CRITICAL CHARGE OF A ONE-TRANSISTOR DRAM CELL WITH SENSE OFFSET

PROBLEM

A one-transistor DRAM cell stores a one as the full supply level Vdd on a capacitor Cs. Its bitline has the capacitance Cb, is precharged to Vdd/2 and is then left floating. The access transistor next connects the capacitor to the bitline. A sense amplifier compares the bitline with a reference bitline, which has the same capacitance Cb, was precharged to the same Vdd/2 and has no cell connected to it. The bitline must exceed the reference by at least Vos for a one to be read.

Data:

Storage capacitance: Cs = 10 fF
Bitline capacitance: Cb = 40 fF
Supply voltage: Vdd = 1.1 V
Required bitline signal: Vos = 20 mV

(a) Find the critical charge Qc, defined as the largest loss of positive charge from the storage node after which the one is still read correctly. Express it also as a number of collected electrons.

(b) Show that the same limit holds for a loss from the floating bitline before sensing. Decide whether the one survives when the storage node loses 2 fC and the floating bitline loses 3 fC in the same read cycle.

(c) A zero is stored as 0 V, and the reference bitline loses charge before sensing. Find the critical charge for this event, with an amplifier that needs the reference to exceed the bitline by at least Vos for a zero to be read.

(d) The cell and the bitline have already settled to a common voltage when one of them suddenly loses charge, 200 ps before the amplifier samples. The access transistor is modelled as a constant resistance with the assumed value R = 10 kΩ. Find the critical charge for a loss from the bitline and for a loss from the storage node.

CONVENTIONS AND PREMISES

A loss Q ≥ 0 means that positive charge Q leaves a node, which is the same as the collection of Q/e electrons by that node, where e is the elementary charge. All voltages are measured against ground.

The capacitances are constant. The second plate of the storage capacitor stays at a fixed potential Vp, and the bitline capacitance is taken to ground. The gate voltage of the access transistor is high enough for the transistor to conduct until both of its sides have the same voltage. Apart from the loss Q, no charge enters or leaves the floating nodes between the end of precharge and sensing.

The amplifier is a comparator that samples at one instant. In parts (a) to (c) the cell and the bitline have reached a common voltage by that instant. Part (d) drops this last premise.

RESULTS

(a) The critical charge of the stored one is

Qc = Cs·Vdd/2 − (Cs + Cb)·Vos = 4.50 fC,

which corresponds to 2.81 × 10⁴ electrons. The formula applies when Vos does not exceed the undisturbed signal Cs·Vdd/[2(Cs + Cb)] = 110 mV.

(b) The limit applies to the sum of the losses from the storage node and from the floating bitline. The two losses of 2 fC and 3 fC together cause a misread, although each of them alone does not.

(c) For a stored zero and a loss from the reference bitline,

Qref = [Cb/(Cs + Cb)]·Qc = 3.60 fC.

(d) For a loss at a time t before sampling,

from the bitline: Qb(t) = Qc/[1 + (Cs/Cb)·exp(−t/τ)] = 4.41 fC,
from the storage node: Qs(t) = Qc/[1 − exp(−t/τ)] = 4.90 fC,

with τ = R·Cs·Cb/(Cs + Cb) = 80 ps. Both numbers belong to the model with the assumed resistance.

SOLUTION OF PART (a)

Step 1. Charge before the connection.

The storage node is at Vdd and its other plate is at Vp, so it holds the charge Cs·(Vdd − Vp). The bitline holds Cb·Vdd/2. If the storage node loses Q, the two nodes together hold

Cs·(Vdd − Vp) + Cb·Vdd/2 − Q.

Step 2. Charge after the connection.

Both nodes are now at a common voltage V. Their total charge is

Cs·(V − Vp) + Cb·V.

Step 3. Conservation of charge.

The transistor moves charge between the two nodes and leaves their sum unchanged. Setting the two expressions equal cancels the term Cs·Vp and gives

(Cs + Cb)·V = Cs·Vdd + Cb·Vdd/2 − Q.

The plate potential therefore has no influence on the result.

Step 4. Signal at the amplifier.

The reference is at Vdd/2. Subtracting (Cs + Cb)·Vdd/2 from both sides of the last equation gives the signal S = V − Vdd/2:

S(Q) = (Cs·Vdd/2 − Q)/(Cs + Cb).

Without a loss the signal is

S(0) = 10 fF × 0.550 V / 50 fF = 110 mV.

Step 5. Condition for a correct read.

A one is read if S(Q) ≥ Vos. Multiplication by the positive sum Cs + Cb turns this condition into

Q ≤ Cs·Vdd/2 − (Cs + Cb)·Vos.

The right-hand side is Qc. Because S(Q) falls as Q grows, every loss above Qc causes a misread and every loss up to Qc is tolerated. The requirement Qc ≥ 0 is the same as Vos ≤ S(0), which is the condition stated with the result.

Step 6. Numbers.

A capacitance in fF times a voltage in V gives a charge in fC. The first term is the charge by which the full cell exceeds a cell at half supply:

Cs·Vdd/2 = 10 fF × 0.550 V = 5.50 fC.

The second term is the charge that must remain available to raise the joined nodes by the required signal:

(Cs + Cb)·Vos = 50 fF × 0.0200 V = 1 fC.

The difference is

Qc = 5.50 fC − 1 fC = 4.50 fC.

Division by e gives Qc/e = 2.81 × 10⁴ electrons.

Step 7. Voltage of the cell at the limit.

A storage node that has lost Qc before the connection is at

Vdd − Qc/Cs = 0.650 V.

This is still above the half-supply level of 0.550 V. The remaining excess is

(Vdd − Qc/Cs) − Vdd/2 = [(Cs + Cb)/Cs]·Vos = 100 mV.

Charge sharing multiplies this excess by Cs/(Cs + Cb) and leaves exactly Vos at the amplifier. A cell can thus be misread while its voltage is still on the side of the stored one.

Step 8. Effect of each design quantity.

The partial derivatives of Qc, each taken with the other three quantities fixed, are

∂Qc/∂Vos = −(Cs + Cb),
∂Qc/∂Cb = −Vos,
∂Qc/∂Cs = Vdd/2 − Vos,
∂Qc/∂Vdd = Cs/2.

An increase of the required signal by 1 mV lowers the critical charge by 0.0500 fC. An increase of the bitline capacitance by 1 fF lowers it by 0.0200 fC. An increase of the storage capacitance by 1 fF raises it by 0.530 fC. These changes follow without approximation, since Qc is linear in each quantity separately.

SOLUTION OF PART (b)

Let the storage node lose Q1 and the floating bitline lose Q2 before the connection. The storage node then holds Cs·(Vdd − Vp) − Q1, and the bitline holds Cb·Vdd/2 − Q2. Their sum is

Cs·(Vdd − Vp) + Cb·Vdd/2 − (Q1 + Q2).

This is the total of Step 1 with Q = Q1 + Q2. Steps 2 to 5 use the total charge alone, so they give

S = [Cs·Vdd/2 − (Q1 + Q2)]/(Cs + Cb),

and a one is read if Q1 + Q2 ≤ Qc. With Q1 = 0 the critical loss from the bitline is Qc, the same as from the storage node.

A loss after the connection lowers the same total. It has the same effect if the two nodes settle again before the amplifier samples. The time of the loss within the floating interval then does not matter.

The bitline must be floating for this argument. While the precharge source holds it at Vdd/2, the source replaces lost charge, and the bitline enters the floating interval with its full initial charge.

For the given losses the signals are as follows.

Storage node alone, Q1 = 2 fC: S = 70 mV
Bitline alone, Q2 = 3 fC: S = 50 mV
Both losses, Q1 + Q2 = 5 fC: S = 10 mV

The first two signals exceed the required 20 mV, and the third falls short of it. The one survives either loss alone and is misread after both.

SOLUTION OF PART (c)

A cell at 0 V holds the charge −Cs·Vp. Conservation of charge during the connection gives

(Cs + Cb)·V = Cb·Vdd/2,

so the bitline settles at V = 0.440 V. It lies below Vdd/2 by

Vdd/2 − V = Cs·Vdd/[2(Cs + Cb)] = 110 mV.

This is the magnitude of the undisturbed signal of a one. A loss from the cell or from its bitline lowers V further and increases the margin of the zero. A loss from the reference bitline reduces that margin.

The reference has no cell connected to it, so a loss Q lowers its voltage by Q/Cb. A zero is read if

Cs·Vdd/[2(Cs + Cb)] − Q/Cb ≥ Vos.

Solving for Q gives

Q ≤ Cb·{Cs·Vdd/[2(Cs + Cb)] − Vos}.

The expression in braces equals Qc/(Cs + Cb), as multiplication by Cs + Cb shows. The limit is therefore

Qref = [Cb/(Cs + Cb)]·Qc = (40 fF / 50 fF) × 4.50 fC = 3.60 fC.

It is smaller than Qc because the lost charge acts on Cb instead of on Cs + Cb. Within these premises, the reference bitline of a stored zero tolerates less loss than the cell and bitline of a stored one.

SOLUTION OF PART (d)

Step 1. Equations for the disturbance.

Let x be the change of the storage-node voltage and y the change of the bitline voltage caused by the loss, both measured from the settled state of a stored one. The current through the access resistance from the storage node to the bitline is (x − y)/R. Hence, after the loss,

Cs·dx/dt = −(x − y)/R,
Cb·dy/dt = (x − y)/R.

Step 2. Two combinations with simple behaviour.

Adding the equations shows that Cs·x + Cb·y is constant. It equals −Q, the charge change caused by the loss. Dividing the equations by Cs and Cb and subtracting gives, for u = x − y,

du/dt = −(1/R)·(1/Cs + 1/Cb)·u = −u/τ, with τ = R·Cs·Cb/(Cs + Cb).

Thus u(t) = u(0)·exp(−t/τ). Inserting x = y + u into Cs·x + Cb·y = −Q yields

y(t) = −[Q + Cs·u(0)·exp(−t/τ)]/(Cs + Cb).

Step 3. Loss from the bitline.

At t = 0 the bitline has dropped by Q/Cb and the storage node has not changed, so u(0) = Q/Cb. The bitline change is

y(t) = −[Q/(Cs + Cb)]·[1 + (Cs/Cb)·exp(−t/τ)].

Step 4. Loss from the storage node.

At t = 0 the storage node has dropped by Q/Cs and the bitline has not changed, so u(0) = −Q/Cs. The bitline change is

y(t) = −[Q/(Cs + Cb)]·[1 − exp(−t/τ)].

Step 5. Critical charges.

The one is read if S(0) + y(t) ≥ Vos. Since S(0) − Vos = Qc/(Cs + Cb), the limit is reached when −y(t) equals Qc/(Cs + Cb). Solving for Q in the two cases gives

Qb(t) = Qc/[1 + (Cs/Cb)·exp(−t/τ)],
Qs(t) = Qc/[1 − exp(−t/τ)].

For t much longer than τ the exponential tends to zero, and both limits tend to Qc. This recovers the equality proved in part (b). For t → 0 the bitline limit tends to Qc·Cb/(Cs + Cb), the value found for the reference bitline, because the storage capacitor has had no time to supply charge. In the same limit Qs(t) grows without bound in the linear model, because the loss has had no time to reach the bitline.

Step 5 is illustrated by the two critical charges plotted against the time t between the loss and sampling, with Cs = 10 fF, Cb = 40 fF, Vdd = 1.1 V, Vos = 20 mV and the assumed R = 10 kΩ held fixed. The storage-node limit falls towards Qc from above and the bitline limit rises towards it from below, so the choice of node matters less the earlier the loss occurs before sampling. The vertical line marks the given time of 200 ps, at which the two limits are still distinct.

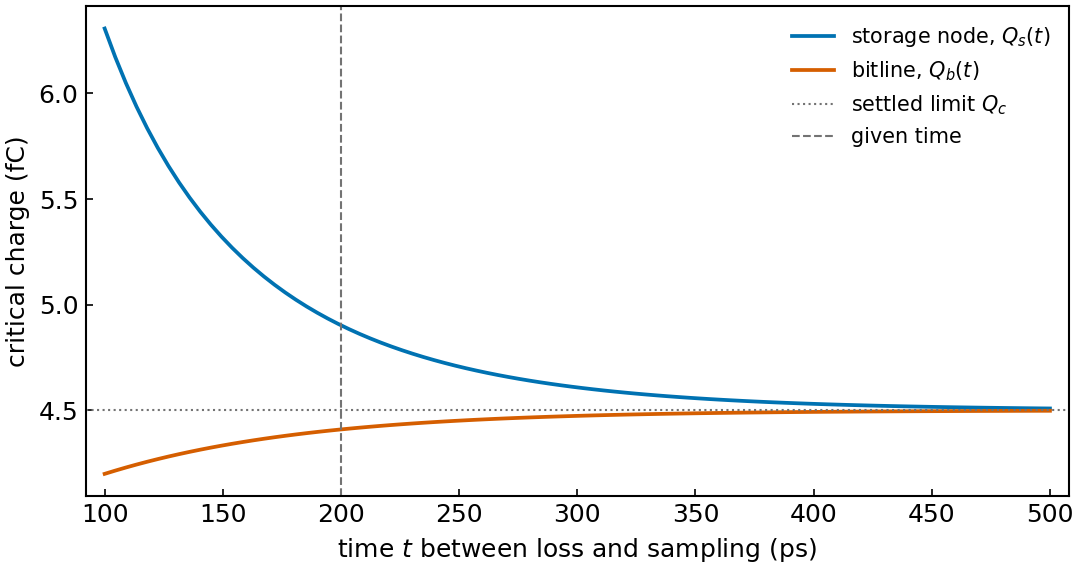

Step 6. Numbers.

A resistance in kΩ times a capacitance in fF gives a time in ps. The time constant is

τ = 10 kΩ × 8 fF = 80 ps.

With t = 200 ps the exponential is exp(−t/τ) = 0.0821. The two limits are

Qb = 4.50 fC / 1.021 = 4.41 fC,
Qs = 4.50 fC / 0.918 = 4.90 fC.

The settled voltage before the loss is Vdd/2 + S(0) = 0.660 V. A storage node that suddenly loses Qs drops from there to 0.170 V, which is above ground. The bitline limit lies below Qc and the storage-node limit lies above it: a late loss is more harmful on the bitline and less harmful in the cell than an early loss of the same size.